# Overlap and kinetic cost of determinants with the same density

**Problem.** Two electrons on a line have the density $n(x)$, and $N(x)$ is the number of electrons to the left of $x$, rising from 0 to 2. We want a single determinant from which a Kohn-Sham evolution can start. It must have the right density and the right $\partial_t n$. Consider

- $A$: both electrons in $\varphi=\sqrt{n/2}\,e^{i\alpha}$, where the phase $\alpha(x)$ is chosen to give the required current;
- $B_g$: spin up in $\sqrt{n/2}\,e^{i(\alpha+g\theta)}$ and spin down in $\sqrt{n/2}\,e^{i(\alpha-g\theta)}$, with $\theta=\frac{\pi}{2}(N-1)$ and a real number $g$.

The extra currents in $B_g$ cancel, so every $g$ meets both conditions. For $g=1$ the two orbitals are called $\varphi_+$ and $\varphi_-$.

1. Find $\langle A|B_1\rangle$ from the data sheet.
2. Find the law for any $g$, and the smallest positive $g$ that makes $B_g$ orthogonal to $A$.
3. What does that orthogonality cost in kinetic energy?

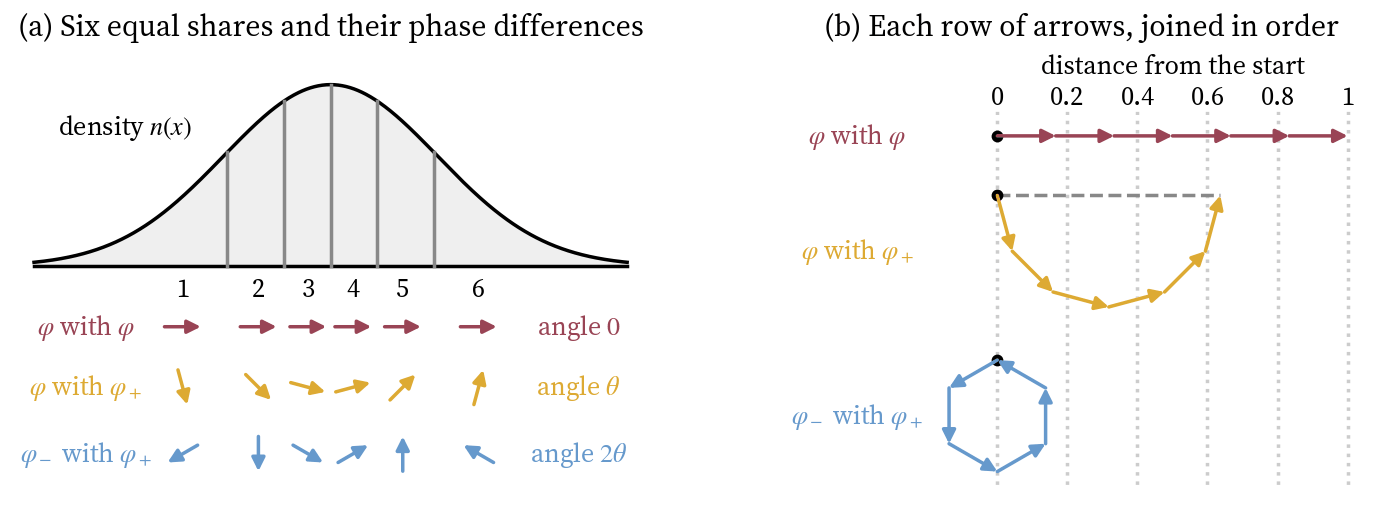

*Data sheet. The density is a schematic Gaussian, cut into six shares of one third of an electron each. An arrow's direction is the mean phase difference between two orbitals in that share. In (b), each arrow is the share's exact contribution to the overlap integral.*

## 1. Reading an overlap

All the orbitals have the same modulus, so an overlap is an average of phase factors, weighted by the density. Joining the arrows carries out this average: the overlap is the straight line from the start of a chain to its end.

For $\varphi$ with $\varphi_+$, read the length $c$ of the dashed line on the scale in (b). The chain for $\varphi$ with $\varphi_-$ would be the mirror image of the yellow one, reflected in the dashed line, and has the same end point. Each spin contributes one factor, so

$$\langle A|B_1\rangle=c^2 .$$

Your square should come out slightly above 0.4. Two determinants with identical density and identical current are thus clearly different states.

## 2. The law

Compare shares 1 and 3 in panel (a). Their widths are very different, yet along the yellow row the arrow turns by the same angle from each share to the next. The phase $\theta$ counts electrons, not distance. Any other positive density would move the grey cuts and leave all the arrows as they are.

In the limit of many thin shares, each chain becomes a circular arc of length 1. With the phase difference $g\theta$ it turns through the total angle $g\pi$, so its radius is $1/(g\pi)$, and its chord gives

$$\langle\varphi|\varphi\,e^{ig\theta}\rangle=\frac{\sin(g\pi/2)}{g\pi/2},\qquad
\langle A|B_g\rangle=\left[\frac{\sin(g\pi/2)}{g\pi/2}\right]^2 .$$

For $g=1$ the arc is a semicircle and the chord is its diameter, $2/\pi$. Check your reading of $c$ against this.

The smallest positive $g$ with zero overlap needs no new drawing. An orbital with the extra phase $2\theta$, compared with $\varphi$, has the same phase differences as $\varphi_+$ compared with $\varphi_-$. Follow the blue chain from its black dot to see where it ends. The same drawing therefore answers two questions: the two orbitals inside $B_1$ are orthogonal to each other, and $B_2$ is orthogonal to $A$.

## 3. The cost

A phase that varies in space means motion. In $B_g$ the electrons have extra velocities $\pm\hbar g\theta'/m$ about the common flow, where $\theta'=\pi n/2$. The counterflow is fastest where the shares are narrowest, because there the same turn of the arrow is completed over a shorter distance. The extra kinetic energy is

$$T_{B_g}-T_A=\frac{\hbar^2}{2m}\int n\,(g\theta')^2dx=g^2\,\frac{\pi^2\hbar^2}{8m}\int n^3dx .$$

Take a Gaussian $n\propto e^{-x^2/b^2}$ with the model width $b=0.1$ nm. The cost is 13.82 eV for $g=1$, and orthogonality to $A$ requires

$$2^2\times13.82\ \text{eV}=55.3\ \text{eV}.$$

Now stretch the density to $b=0.2$ nm. The integral of $n^3$ scales as $1/b^2$, so the cost at $g=2$ falls back to 13.82 eV, while the blue chain stays exactly as drawn. Overlap depends only on how far the phase turns per electron; kinetic energy also depends on how tightly the electrons are packed.

The counterflow also acts as an extra pressure. For the same density to follow at later times, $B_g$ with $g\neq0$ therefore needs a different initial Kohn-Sham potential from $A$.

## A new case

A density consists of two unequal, overlapping bumps and is positive everywhere. Take $g=3$.

- Sketch the chain for $\varphi$ with $\varphi\,e^{3i\theta}$. In which direction does it set off, how many turns does it make, and on which side of the start does it end?
- Find $\langle A|B_3\rangle$.
- By what factor does the extra kinetic energy exceed that of $B_1$ for the same density?

**Answers.** The chain sets off upwards, makes one and a half anticlockwise turns and ends to the left of the start, at a distance $2/(3\pi)\approx0.21$. Both spins give the same negative factor, so $\langle A|B_3\rangle=4/(9\pi^2)\approx0.045$. The cost is 9 times that of $B_1$. From $g=2$ to $g=3$ the counterflow becomes faster, yet the determinant regains some overlap with $A$: the chain has run past its closing point.